Square-root penetration of a TiCl₄ pulse in a lateral high-aspect-ratio channel

1. Result and conventions

A wide, flat channel of height H opens at x = 0 onto a gas of precursor molecules. Its floor and its ceiling both react until they are saturated. When the supply of molecules sets the pace and the boundary between saturated and bare wall is sharp, the coated depth L after a pulse of duration t is

L = H √(8 J₀ t / (3 N₀)).   (1)

The symbols have these meanings:

• J₀ is the impingement flux at the entrance: the number of molecules that cross unit area per unit time from the gas side towards the channel. Molecules that come back out are not subtracted.
• N₀ is the number of precursor molecules consumed per unit area of one wall, from bare to saturated. Floor and ceiling each take N₀.
• n₀ is the number density of precursor in the gas at the entrance, held constant during the pulse.
• v = √(8 k_B T / (π m)) is the mean thermal speed of a molecule of mass m at temperature T.
• W is the channel width. It is much larger than H, so the two side walls are left out of the count.

For a Maxwell distribution, the flux towards one side of a plane is the integral of the normal velocity over its positive half:

J₀ = n₀ √(k_B T / (2π m)) = n₀ v / 4.   (2)

Molecules collide with the walls and not with each other. Their motion along the channel is described by a Knudsen diffusivity. For a long round tube of diameter d it is d v / 3. The model used here replaces d by the hydraulic diameter, four times the cross-section divided by its perimeter. For a wide channel this is 4HW/(2W) = 2H, so

D = 2 H v / 3.   (3)

One dimensionless number will be needed, the ratio of the gas that fills a piece of channel at density n₀ to the molecules that its two walls consume:

β = n₀ H / (2 N₀).   (4)

Equation (1) is the limit of small β. Both derivations below first arrive at

L² = n₀ H D t / N₀.   (5)

Inserting n₀ = 4 J₀ / v and D = 2 H v / 3 then gives

L² = (4 J₀ / v) · H · (2 H v / 3) · t / N₀ = 8 H² J₀ t / (3 N₀),

which is equation (1). The thermal speed cancels.

2. First derivation: diffusion with a moving boundary

This route treats the gas as a continuous density n(x, t) and solves the diffusion problem behind the front, including the gas stored in the channel.

Step 1: the equation behind the front. For 0 < x < L(t) the walls are saturated and consume nothing. Conservation of molecules and Fick's law give

∂n/∂t = D ∂²n/∂x².

At the entrance n = n₀. At the front every arriving molecule is consumed, so n = 0 there. At t = 0 the coated depth is zero.

Step 2: the balance at the front. While the front advances by dL, the two walls consume 2 N₀ W dL molecules. Diffusion delivers them through the cross-section HW. Hence

2 N₀ dL/dt = H · (−D ∂n/∂x) at x = L.   (6)

The factor 2 counts floor and ceiling.

Step 3: a similarity solution. Try n = n₀ f(ξ) with ξ = x / (2√(Dt)). The two sides of the diffusion equation become

∂n/∂t = −n₀ ξ f′ / (2t)   and   D ∂²n/∂x² = n₀ f″ / (4t).

Therefore f″ + 2ξ f′ = 0, so f′ is proportional to exp(−ξ²) and f is a constant plus a multiple of the error function erf ξ. The conditions at the two ends can hold at all times if the front sits at a fixed value ξ = q. Then

L = 2q √(Dt)   and   n = n₀ [1 − erf ξ / erf q].   (7)

Step 4: the equation for q. Differentiating the profile at the front gives the arriving flux

−D ∂n/∂x = n₀ √(D / (πt)) exp(−q²) / erf q.

The front speed is dL/dt = q √(D/t). Inserting both into equation (6), the time cancels and

√π q exp(q²) erf q = β.   (8)

For q > 0 the left side is a product of increasing factors that starts from zero and grows without bound. Each positive β therefore has one positive root q.

Step 5: the limit of small β. The expansion about q = 0 is

√π q exp(q²) erf q = 2q² + (4/3) q⁴ + …

To leading order q² = β/2. With equation (7),

L² = 4 q² D t = 2 β D t = n₀ H D t / N₀,

which is equation (5). In the same limit the profile becomes the straight line n = n₀ (1 − x/L).

The next term shows what the stored gas does. Solving to second order gives q² = (β/2)(1 − β/3), and thus

q = √(β/2) · (1 − β/6 + …).   (9)

Filling the channel with gas delays the front, and to leading order the depth is reduced by the fraction β/6.

β alone sets the ratio of the depth from equation (8) to that from equation (1), plotted here together with the approximation 1 − β/6. The two curves merge at small β, where the ratio tends to 1. As β grows, the full result bends away above the straight line, so the leading correction overstates the delay.

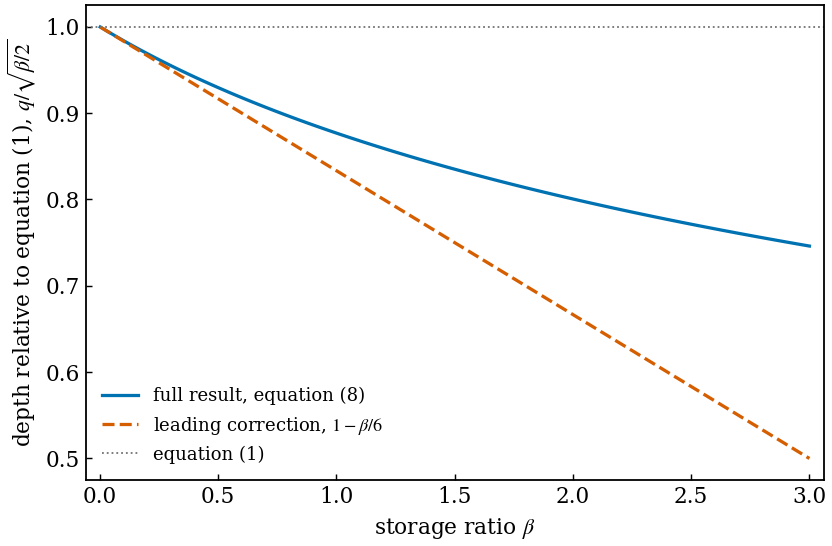

3. Second derivation: random walkers and column filling

This route uses no differential equation and no density profile. It asks how often a molecule that enters reaches the front before it leaves again, and then adds up the times needed to fill the wall piece by piece.

Step 1: columns and hops. Divide the channel into columns of length a, numbered 0, 1, 2, … from the entrance. A molecule hops to the right at rate Γ and to the left at the same rate. In a short time dt its mean square displacement is 2Γa² dt. Diffusion with diffusivity D requires 2D dt, so Γ = D/a². The columns are a device of the calculation, and a will go to zero at fixed D.

Step 2: the chance of reaching the front. Suppose columns 1 to k − 1 are saturated and column k is the first one with bare wall. Let h_j be the probability that a walker now in column j reaches column k before column 0. The next hop goes either way with probability 1/2, so

h_j = (h_{j−1} + h_{j+1}) / 2,   h₀ = 0,   h_k = 1.

Each value is the mean of its neighbours, so the increments h_{j+1} − h_j are all equal. They add up to 1 over k steps, and hence h_j = j/k. A walker that has just hopped from column 0 into column 1 reaches the front with probability

h₁ = 1/k.   (10)

Otherwise it returns to the entrance and rejoins the gas outside.

Step 3: the rate of arrival. The outside gas keeps the mean population of column 0 at n₀ H W a. Hops from column 0 into column 1 therefore occur at the rate n₀ H W a Γ = n₀ H W D / a. Multiplying by 1/k gives the steady rate at which molecules reach the front:

R_k = n₀ H W D / (k a).   (11)

Step 4: the time to fill one column. The floor and ceiling of column k together consume 2 N₀ W a molecules. With every arrival consumed, the filling time is

τ_k = 2 N₀ W a / R_k = 2 N₀ a² k / (n₀ H D).   (12)

The second column takes twice as long as the first, the third three times as long, and so on.

Step 5: the sum. Filling m columns coats the depth L = m a. Because 1 + 2 + … + m = m(m + 1)/2, the total time is

t = N₀ a² m(m + 1) / (n₀ H D) = N₀ L (L + a) / (n₀ H D).

Letting a go to zero at fixed L gives t = N₀ L² / (n₀ H D), which is equation (5) again. Here the square root arises from filling times that grow in proportion to depth.

4. What each route assumes

Premises common to both:

• Molecules move by Knudsen diffusion with D from equation (3), and J₀ follows from n₀ by equation (2).
• The density at x = 0 equals n₀, and the channel is longer than L.
• The reaction is irreversible, N₀ is the same everywhere on both walls, and reaction products neither block sites nor change the transport.
• The coating is thin enough for H to stay constant.
• The front is sharp: walls behind it are saturated, walls ahead of it are bare.

The first route also assumes a continuous density that obeys Fick's law at every point. It keeps the stored gas until its last step, so equation (8) holds for any β within the common premises.

The second route assumes independent walkers with symmetric hops. It replaces random arrivals by their mean, which requires many molecules per column. For this, W is made large before a is made small. It also uses the steady arrival rate for each position of the front and leaves out the molecules in transit. It therefore takes β as small from the start.

Two of the common premises can be turned into conditions on L.

Entrance condition. The number of molecules reaching the front per unit time and cross-section is n₀ D / L = 8 H J₀ / (3L). It cannot exceed the impingement flux J₀. Equation (1) therefore requires at least L > 8H/3, and the condition of density n₀ at x = 0 requires the arriving flux to be small compared with J₀.

Front condition. Let a molecule that hits bare wall react with probability s. Each of the two walls receives the flux n v / 4, so the steady gas density on bare walls ahead of the saturated region obeys

H D ∂²n/∂x² = 2 s n v / 4.

Its decaying solution is exp(−x/w), with

w = √(2 H D / (s v)) = H √(4 / (3s)).   (13)

A sharp front requires w to be much smaller than L.

5. Worked example: TiCl₄ in a channel of height 100 nm

The pulse supplies TiCl₄ at 10 Pa without carrier gas, at 573 K, for 0.1 s. The molecular mass is 189.67 amu. The saturation uptake is an assumed N₀ = 2 molecules per nm² of wall. The depths and times below are results of this model.

Speed and flux. The mean thermal speed is v = 253 m/s. The density n₀ = p/(k_B T) is 1.26 × 10¹⁵ cm⁻³, and the impingement flux is J₀ = 7.99 × 10¹⁸ cm⁻² s⁻¹.

Depth. Equation (1) gives L = 10.3 µm, an aspect ratio L/H of 103.

Checks of the premises:

• With an assumed collision diameter d_c = 0.6 nm, the hard-sphere mean free path k_B T / (√2 π d_c² p) is 4950 channel heights. Wall collisions dominate.
• The storage ratio is β = 3.2 × 10⁻⁵. Solving equation (8) numerically puts the front behind the depth of equation (1) by the fraction 5.3 × 10⁻⁶, in agreement with β/6.
• At the end of the pulse the flux reaching the front is 0.026 of J₀.
• With an assumed reaction probability s = 0.1, equation (13) gives w = 0.365 µm, less than a tenth of L.

Choosing the pulse for a target. Solving equation (1) for time gives

t = 3 N₀ (L/H)² / (8 J₀).

An aspect ratio of 200 needs 0.375 s under the same conditions. Doubling the target depth at fixed H multiplies the time by four. At fixed J₀, t and N₀, the ratio L/H does not depend on H.

Counting the walls correctly. If the ceiling is inert and the floor alone reacts, the factor 2 in equation (6) becomes 1. Then L² doubles, and the depth grows by the factor √2. If instead both walls react but the uptake is quoted as the sum N_s = 2N₀ for floor and ceiling together, the same depth reads L = H √(16 J₀ t / (3 N_s)).